# Deposition during the off-time of a pulse: limits and scaling

When the current to a plating electrode is cut, its charged double layer keeps driving deposition. The leaked charge is proportional to the off-time for short pauses and logarithmic for long ones. Two further limits bound it: the charge supplied by the pulse and the reverse reaction.

## Model and conventions

Cathodic currents and cathodic overpotentials $\eta$ are positive, and all currents, charges and capacitances are per unit area. The premises are:

- The double-layer capacitance $C$ is constant.
- Metal deposition and its reverse are the only electrode reaction.
- Surface concentrations stay constant.
- In the Tafel range, $i_F=i_0e^{\eta/b}$, where $b$ is the overpotential for a factor $e$ in current.

At open circuit the faradaic current discharges the double layer, $C\,d\eta/dt=-i_F$. Since $di_F/d\eta=i_F/b$,

$$\frac{di_F}{dt}=-\frac{i_F^2}{bC},\qquad \frac{d}{dt}\frac1{i_F}=\frac1{bC}.$$

If the faradaic current equals the pulse current $i_p$ at the moment of interruption, then

$$i_F(t)=\frac{i_p}{1+i_pt/(bC)},\qquad Q_{\rm off}=bC\ln\!\left(1+\frac{i_pt_{\rm off}}{bC}\right).$$

## Dimensional analysis

The quantities $Q_{\rm off},i_p,t_{\rm off},t_{\rm on},i_0,b,C$ contain three independent dimensions: charge per area, time and voltage. Seven quantities therefore give four groups:

$$\Lambda=\frac{Q_{\rm off}}{bC},\quad \theta=\frac{i_pt_{\rm off}}{bC},\quad p=\frac{i_pt_{\rm on}}{bC},\quad \varepsilon=\frac{i_0}{i_p}.$$

Voltage occurs in $b$ and $C$ alone, so these two enter as the product $bC$. The natural time is $\tau=bC/i_p$. The result above reads $\Lambda=\ln(1+\theta)$.

## Short and long off-times

Expanding the logarithm gives

$$Q_{\rm off}=i_pt_{\rm off}\left(1-\frac\theta2+\frac{\theta^2}3-\dots\right)\quad(\theta\ll1),$$
$$Q_{\rm off}=bC\left(\ln\theta+\frac1\theta-\dots\right)\quad(\theta\gg1).$$

At fixed $bC$, small $i_p$ or small $t_{\rm off}$ leads to the first line, and large values lead to the second. For $bC$ the order is reversed: a large $bC$ gives the first line, a small one the second.

The local exponent of $Q_{\rm off}$ in $i_p$ or in $t_{\rm off}$ is

$$\sigma=\frac{\theta}{(1+\theta)\ln(1+\theta)},$$

and the exponent in $bC$ is $1-\sigma$. Because $1/\sigma$ has the derivative $[\theta-\ln(1+\theta)]/\theta^2>0$, $\sigma$ falls steadily from 1 to 0. The current has halved at $\theta=1$, and $\sigma$ reaches 1/2 at $\theta=$ 3.92. These two points mark the crossover.

## Short and long pulses

A short pulse may end before the faradaic current has reached $i_p$. During the pulse, $C\,d\eta/dt=i_p-i_F$. With $y=i_F/i_p$ and $s=t/\tau$ this becomes $dy/ds=y(1-y)$, so $1/y-1$ decays as $e^{-s}$. During the pause, $1/y$ grows by $\theta$.

Let $u$ be the value of $1/y$ at the end of a pulse. One period later it is $1+(u+\theta-1)e^{-p}$. Deviations shrink by $e^{-p}$ per period, so the electrode approaches the periodic state

$$u=1+\frac{\theta}{E},\qquad E=e^p-1.$$

The pause now starts from $i_p/u$, hence $\Lambda=\ln(1+\theta/u)$, or

$$\boxed{\frac1{e^{\Lambda}-1}=\frac1\theta+\frac1{e^{p}-1}}$$

It follows that $\Lambda$ lies below both $\ln(1+\theta)$ and $p$. The leak cannot exceed the charge supplied. The limits are

$$\Lambda=\ln(1+\theta)-\frac{\theta^2}{(1+\theta)E}+\dots\quad(E\gg\theta),$$
$$\Lambda=p-\frac{E^2}{(1+E)\theta}+\dots\quad(E\ll\theta).$$

The crossover $E=\theta$ lies at $t_{\rm on}=\tau\ln(1+\theta)$, where the pulse charge equals the leak of the simple formula.

If $bC$ is so large that $p$ and $\theta$ are both small, use $1/(e^x-1)=1/x-1/2+x/12-\dots$ on each side. With the duty cycle $d=t_{\rm on}/(t_{\rm on}+t_{\rm off})$,

$$Q_{\rm off}=i_pt_{\rm on}(1-d)\left(1-\frac{d^2p\theta}{12}+\dots\right).$$

To leading order, the double layer then spreads deposition evenly over the period.

## Small and large exchange current

For the reverse reaction, take equal slopes in both directions, $i_F=i_0(e^{\eta/b}-e^{-\eta/b})$, and an interruption at $i_F=i_p$. With $x=\eta/b$, the equation $dx/ds=-2\varepsilon\sinh x$ integrates to

$$\tanh\frac x2=\tanh\frac{x_p}2\,e^{-2\varepsilon s},\qquad x_p=\operatorname{arsinh}\frac1{2\varepsilon},$$

and $\Lambda=x_p-x(\theta)$.

**Small $i_0$.** Set $w=e^{-x}/\varepsilon$. Then $dw/ds=1-\varepsilon^2w^2$ and $w(0)=1-\varepsilon^2+\dots$. Inserting $w=1+s$ into the small term and integrating, then using $\Lambda=\ln[w(\theta)/w(0)]$, gives

$$\Lambda=\ln(1+\theta)-\varepsilon^2\frac{\theta^2(\theta+3)}{3(1+\theta)}+\dots\quad(\varepsilon(1+\theta)\ll1).$$

**Very long pause.** For $\varepsilon\theta\gg1$,

$$\Lambda=x_p-2\tanh\frac{x_p}2\,e^{-2\varepsilon\theta}+\dots$$

The leak saturates at the stored charge $bC\,x_p$. For small $\varepsilon$, $x_p=\ln(1/\varepsilon)+\varepsilon^2+\dots$, which meets $\ln\theta$ to leading order at $\theta=1/\varepsilon$. This crossover is $t_{\rm off}=bC/i_0$, independent of $i_p$.

**Large $i_0$.** With $a=1/(2\varepsilon)\ll1$ and $q=e^{-2\varepsilon\theta}$, expanding the solution in $a$ gives

$$\Lambda=a(1-q)-\frac{a^3}{12}(1-q)^2(2+q)+\dots$$

The leading term is the discharge of a capacitor through a linear resistance.

## Numbers for a model palladium bath

Consider a model electrode plating palladium from an ammoniacal bath at 298 K. We assume a two-electron reaction whose forward-to-reverse current ratio is $e^{2F\eta/(RT)}$. Equal slopes then require $b=RT/F=$ 25.7 mV. The assumed capacitance is 0.5 F/m², and the assumed exchange current density is 0.01 A/m².

The pulse has $i_p=$ 1000 A/m², $t_{\rm on}=$ 1 ms and $t_{\rm off}=$ 19 ms, a duty cycle of 5.0 %. The model gives:

- $bC=$ 0.0128 C/m² and $\tau=$ 0.0128 ms.
- $\theta=$ 1480 and $\Lambda=$ 7.30.
- A leak of 0.0937 C/m², which is 9.37 % of the pulse charge.
- A palladium mass of 5.17 × 10⁻⁸ kg/m² deposited per pause, at two electrons per atom.

The pulse-length crossover lies at 0.0937 ms and the reverse-reaction crossover at 1280 ms. The chosen pulse is longer than the first, and its pause is shorter than the second.

The next table follows one interruption from $i_F=i_p$:

| $t_{\rm off}$ (ms) | $\theta$ | $\ln(1+\theta)$ | $\Lambda$ with reverse reaction |
|---|---|---|---|
| 0.001 | 0.0779 | 0.0750 | 0.0750 |
| 0.01 | 0.779 | 0.576 | 0.576 |
| 0.1 | 7.79 | 2.17 | 2.17 |
| 19 | 1480 | 7.30 | 7.30 |
| 1 × 10⁴ | 7.79 × 10⁵ | 13.6 | 11.5 |

In the last row the Tafel formula exceeds the stored charge, $x_p=$ 11.5.

Now shorten the pulse to 0.05 ms and keep the pause. In the periodic state the faradaic current reaches 3.15 % of $i_p$ at the end of the pulse. The simple formula would give a leak of 0.0937 C/m², more than the 0.0500 C/m² supplied. The boxed relation gives 0.0496 C/m², or 99.2 % of the pulse charge. At the end of this pause the Tafel current is still 66.2 times $i_0$.

The step from the simple formula $\Lambda=\ln(1+\theta)$ to its two bounds is plotted here against the off-time, at fixed $i_p=$ 1000 A/m², $bC=$ 0.0128 C/m² and $i_0=$ 0.01 A/m². The simple formula and the curve with reverse reaction start from $i_F=i_p$, while the boxed relation is drawn for the periodic state with the pulse of 0.05 ms and without the reverse reaction. The three curves coincide for short pauses; for long ones the simple formula keeps rising logarithmically, whereas the other two level off at the stored charge $x_p$ and at the pulse charge $p$.

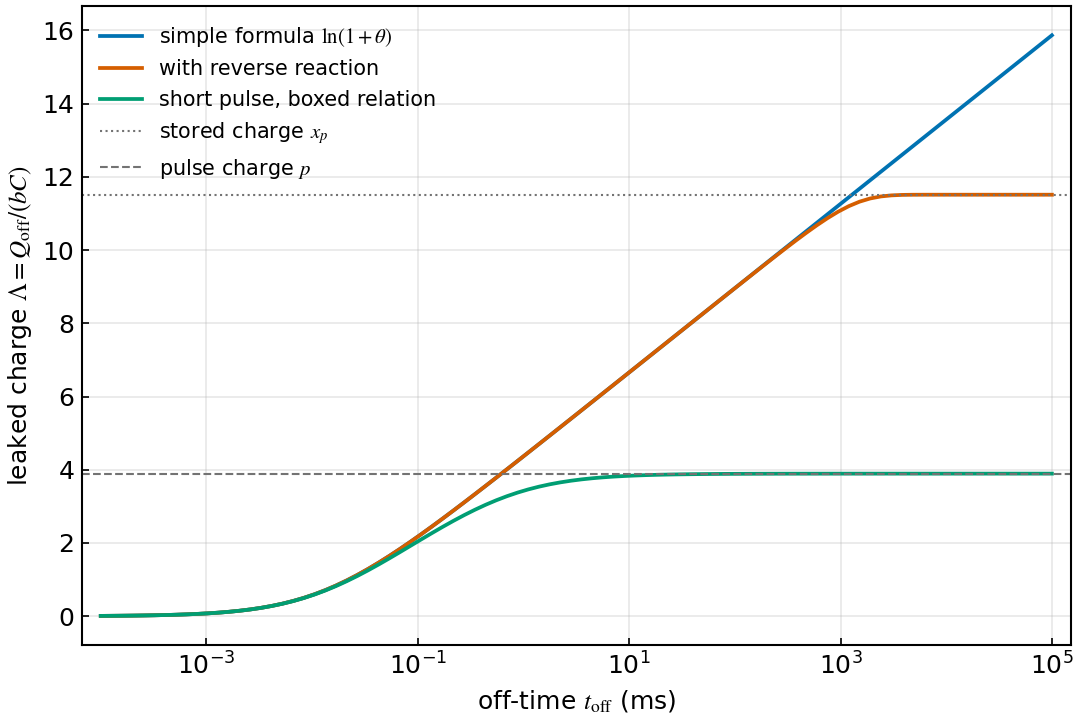

